\subsection*{Model}

I want to infer the modulation efficiency, optical delay and drive-phase offset of a pair of silicon depletion modulators from carrier transmissions, and then find the drive that isolates the carrier. My model has two equal, point-like modulators in one waveguide, joined by a dispersionless section of group delay $\tau$. About its reverse bias, each modulator shifts the optical phase in proportion to the voltage at all amplitudes considered. There are no reflections. The loss is independent of voltage, optical frequency and direction, so it cancels when I divide by the transmission with the drive off.

Both modulators are driven at $f=10$~GHz with amplitude $V$. With $\Omega=2\pi f$, the first modulator multiplies the field envelope by $\exp(i\eta\sin\Omega t)$ and the second by $\exp[i\eta\sin(\Omega t+\varphi)]$. The depth is $\eta=\kappa V$ with $\kappa>0$. The drive phase is $\varphi=\psi+\varphi_0$, where $\psi$ is the setting of a phase shifter and $\varphi_0$ is a fixed offset. I write $\theta=\Omega\tau$ and assume $0<\theta<\pi$. The unknowns are $\kappa$, $\tau$ and $\varphi_0$.

Forward light ($+$) meets the first modulator at time $t$ and the second at $t+\tau$. Backward light ($-$) meets them in the opposite order. The accumulated phases are
\begin{equation}
\begin{aligned}
\Phi_+&=\eta\sin\Omega t+\eta\sin(\Omega t+\theta+\varphi),\\
\Phi_-&=\eta\sin(\Omega t+\varphi)+\eta\sin(\Omega t+\theta).
\end{aligned}
\end{equation}
Adding the sines gives one sinusoid in each direction, of depth $M_\pm$:
\begin{equation}
\Phi_\pm=2\eta\cos\frac{\varphi\pm\theta}{2}\,\sin\Bigl(\Omega t+\frac{\varphi+\theta}{2}\Bigr),
\qquad
M_\pm=2\eta\Bigl|\cos\frac{\varphi\pm\theta}{2}\Bigr|.
\label{eq:depth}
\end{equation}
By the Jacobi--Anger expansion $e^{iM\sin x}=\sum_n J_n(M)e^{inx}$, a monochromatic input keeps the power fraction $T_\pm$ in its carrier, with attenuation $L_\pm$ in decibels:
\begin{equation}
T_\pm=J_0(M_\pm)^2,\qquad L_\pm=-10\log_{10}T_\pm .
\label{eq:carrier}
\end{equation}

For a quarter-period delay and quadrature drive, $\theta=\varphi=\pi/2$, the depths are $M_+=0$ and $M_-=2\eta$. The forward light passes unmodulated, and the backward carrier power is $J_0(2\eta)^2$. It first vanishes at $\eta=j/2=1.202$, where $j=2.4048$ is the first zero of $J_0$. Since $\sum_n J_n^2=1$, the backward power then lies in the sidebands: what is isolated is the carrier.

\subsection*{Data}

The readings below are made up for this exercise. They refer to the amplitude $V_0=2.0$~V and four settings $\psi_k=k\pi/2$. I assign each an independent, zero-mean error of standard deviation $\sigma_L=0.02$~dB, rounding included, and treat $f$, $V_0$ and $\psi_k$ as free of error.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\psi_k$ & $L_+$ (dB) & $L_-$ (dB)\\
\hline
0 & $0$ & 2.33 & 5.18\\
1 & $\pi/2$ & 0.11 & 6.61\\
2 & $\pi$ & 4.14 & 1.49\\
3 & $3\pi/2$ & 7.14 & 0.41\\
\hline
\end{tabular}
\end{center}

\subsection*{Inversion}

First I need each reading to fix a single depth. On $0\le M\le j$, $J_0$ falls monotonically from 1 to 0. Beyond $j$, $|J_0|$ rises until $j'=3.832$, the first positive zero of $J_1$. It cannot exceed that height later, because $J_0^2+J_1^2$ has the derivative $-(2/M)J_1^2\le0$. Any depth above $j$ therefore gives at least 7.90~dB. All eight readings are smaller, so each has a unique solution of Eq.~\eqref{eq:carrier}, and it lies below $j$.

Next I square the depths. With $u=M^2$ and $\eta_0=\kappa V_0$, Eq.~\eqref{eq:depth} becomes
\begin{equation}
u_{\pm,k}=A\,[1+\cos(\psi_k+\beta_\pm)],\qquad A=2\eta_0^2,\qquad \beta_\pm=\varphi_0\pm\theta .
\label{eq:u}
\end{equation}
The cosine sums to zero over the four settings, and differences between opposite settings remove the constant. With $s=\pm$ labelling the direction,
\begin{equation}
A=\frac18\sum_{s,k}u_{s,k},\qquad
\beta_s=\arg(C_s+iS_s),
\label{eq:est}
\end{equation}
where $C_s=u_{s,0}-u_{s,2}$ and $S_s=u_{s,3}-u_{s,1}$ obey $C_s/A=2\cos\beta_s$ and $S_s/A=2\sin\beta_s$. The parameters follow as
\begin{equation}
\kappa=\frac{\sqrt{A/2}}{V_0},\qquad
\theta=\frac{\beta_+-\beta_-}{2},\qquad
\varphi_0=\frac{\beta_++\beta_-}{2}.
\end{equation}
Each $\beta_s$ is known modulo $2\pi$, so the data cannot distinguish $(\theta,\varphi_0)$ from $(\theta+\pi,\varphi_0+\pi)$. My premise $0<\theta<\pi$ selects one of the two.

The readings give $A=1.346$, $\beta_+=104.74^\circ$ and $\beta_-=-59.00^\circ$. Put back into Eqs.~\eqref{eq:u} and \eqref{eq:carrier}, these three numbers reproduce the eight readings with a root-mean-square residual of 0.012~dB, below $\sigma_L$.

The figure compares the eight readings with the model attenuations $L_\pm$, plotted against $\psi$ for the inferred $A$ and $\beta_\pm$ at the fixed amplitude $V_0=2.0$~V. The two curves have the same shape but are displaced by $\beta_+-\beta_-=2\theta=163.7^\circ$, so their separation measures the delay. The forward attenuation vanishes at $\psi=\pi-\beta_+=75.3^\circ$, where the backward carrier loses only 7.1~dB at this amplitude.

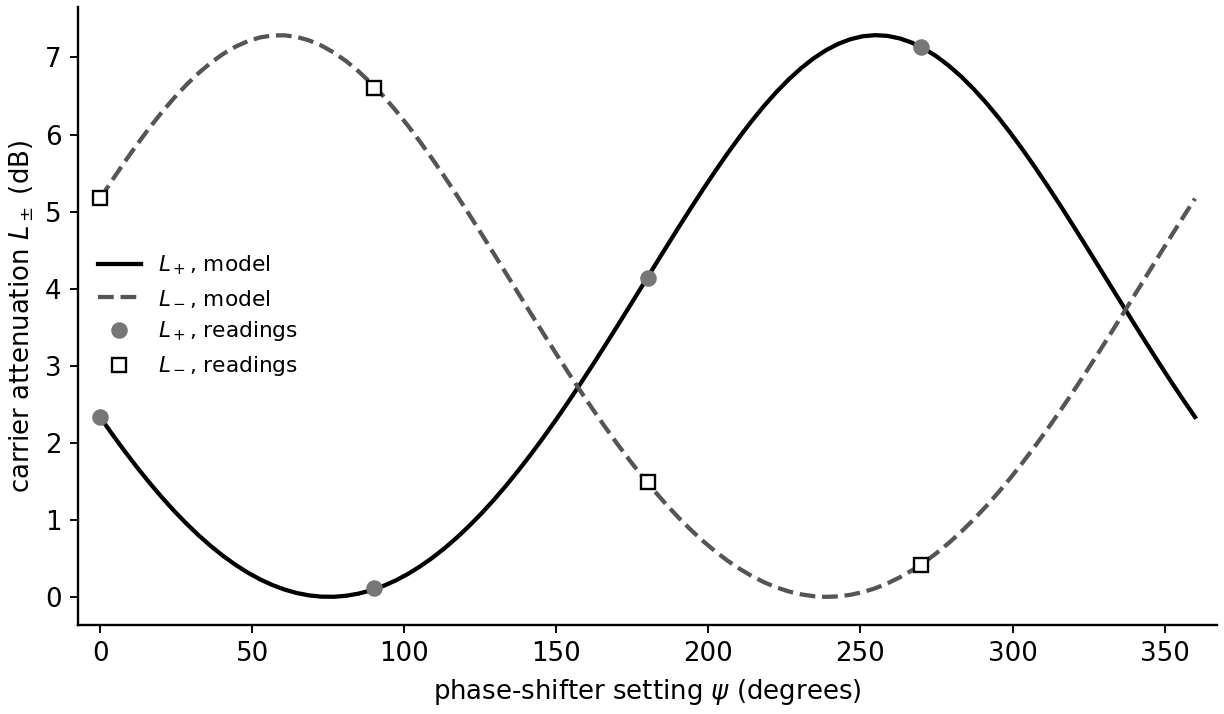

\subsection*{Errors of the parameters}

I work to first order in the reading errors, write $\delta$ for estimate minus true value, and evaluate coefficients at the estimates. Differentiating Eq.~\eqref{eq:carrier} with $J_0'=-J_1$ gives
\begin{equation}
\delta u=g\,\delta L,\qquad g=\frac{\ln10}{10}\,\frac{MJ_0(M)}{J_1(M)} .
\end{equation}
As $M\to0$, $g$ tends to $(\ln10)/5$, so a reading near cancellation leaves a finite error in $u$. The inverted readings and their sensitivities are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $u_+$ & $g_+$ (1/dB) & $u_-$ & $g_-$ (1/dB)\\
\hline
0 & 1.002 & 0.400 & 2.043 & 0.331\\
1 & 0.050 & 0.458 & 2.494 & 0.299\\
2 & 1.686 & 0.356 & 0.657 & 0.422\\
3 & 2.650 & 0.288 & 0.187 & 0.450\\
\hline
\end{tabular}
\end{center}

From Eq.~\eqref{eq:est}, $\delta\beta_s=\frac{1}{2}(\cos\beta_s\,\delta S_s-\sin\beta_s\,\delta C_s)/A$, while $\delta\kappa/\kappa=\frac{1}{2}\delta A/A$. In terms of the readings,
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac{1}{16A}\sum_{s,k}g_{s,k}\,\delta L_{s,k},\qquad
\delta\beta_s=-\frac{1}{2A}\sum_k\sin(\psi_k+\beta_s)\,g_{s,k}\,\delta L_{s,k}.
\label{eq:lin}
\end{equation}
Independent errors add in quadrature, so the standard deviations are
\begin{equation}
\frac{\sigma_\kappa}{\kappa}=\frac{\sigma_L}{16A}\Bigl(\sum_{s,k}g_{s,k}^2\Bigr)^{1/2},\qquad
\sigma_s=\frac{\sigma_L}{2A}\Bigl(\sum_k g_{s,k}^2\sin^2(\psi_k+\beta_s)\Bigr)^{1/2}.
\end{equation}
The two angles $\beta_\pm$ come from separate readings. Hence $\theta$ and $\varphi_0$ share the standard deviation $\tfrac12(\sigma_+^2+\sigma_-^2)^{1/2}$, and I obtain
\begin{equation}
\begin{aligned}
\kappa&=(0.4102\pm0.0004)\ \mathrm{rad/V},\\
\tau&=(22.74\pm0.04)\ \mathrm{ps},\\
\varphi_0&=(22.87\pm0.16)^\circ .
\end{aligned}
\end{equation}
The delay corresponds to $\theta=81.9^\circ$. It falls short of the quarter period, 25.0~ps, by 50 standard deviations.

\subsection*{Operating point and its errors}

Forward cancellation survives this shortfall: Eq.~\eqref{eq:depth} gives $M_+=0$ for $\varphi=\pi-\theta$. The backward depth is then $2\eta\sin\theta$, and its carrier first vanishes at $\eta_*=j/(2\sin\theta)$. The quarter-period delay thus minimises the required drive. For the inferred delay $\eta_*=1.215$, and the settings are
\begin{equation}
\psi_*=\pi-\beta_+=75.3^\circ,\qquad
V_*=\frac{j}{2\kappa\sin\theta}=2.961\ \mathrm{V}.
\end{equation}

These settings are computed from estimates but act on the true device. With $\kappa$ and $\theta$ now denoting true values, the backward depth reached is
\begin{equation}
M_-=j\,\frac{\kappa}{\kappa+\delta\kappa}\,
\frac{\sin(\theta+\delta\beta_+/2)}{\sin[\theta+(\delta\beta_+-\delta\beta_-)/2]} .
\end{equation}
The error of $\beta_+$ cancels at first order, leaving
\begin{equation}
M_--j=j\Bigl(-\frac{\delta\kappa}{\kappa}+\frac{\cot\theta}{2}\,\delta\beta_-\Bigr).
\end{equation}
Both terms contain the backward readings, so I insert Eq.~\eqref{eq:lin} before squaring:
\begin{equation}
M_--j=-j\sum_{s,k}w_{s,k}\,g_{s,k}\,\delta L_{s,k},
\label{eq:miss}
\end{equation}
\begin{equation}
w_{+,k}=\frac{1}{16A},\qquad
w_{-,k}=\frac{1+4\cot\theta\,\sin(\psi_k+\beta_-)}{16A}.
\end{equation}
The standard deviation of the backward depth is $\sigma_M=j\sigma_L(\sum w_{s,k}^2g_{s,k}^2)^{1/2}=0.0025$. The forward depth reached is $\eta_*|\delta\beta_+|$ to first order. Expanding $J_0^2$ about $j$ and about zero, and averaging over the reading errors, gives at leading order
\begin{equation}
\langle T_-\rangle=J_1(j)^2\sigma_M^2,\qquad
\langle1-T_+\rangle=\tfrac{1}{2}\eta_*^2\sigma_+^2 .
\end{equation}
The mean backward carrier of the model lies 57.7~dB below its undriven level, while the forward carrier loses 12 parts per million on average.

Two systematic errors follow from the same expansion, $T_-=J_1(j)^2(M_--j)^2$, each taken alone. A common offset of 0.02~dB in all readings adds coherently in Eq.~\eqref{eq:miss} and leaves a suppression of 49.2~dB. A relative error $\epsilon$ in setting the ratio $V_*/V_0$ gives $M_--j=j\epsilon$, so $\epsilon=0.01$ leaves 38.1~dB. For the amplitude setting to leak less backward carrier than the random reading errors do on average, I need $|\epsilon|<\sigma_M/j=0.10$\,\%.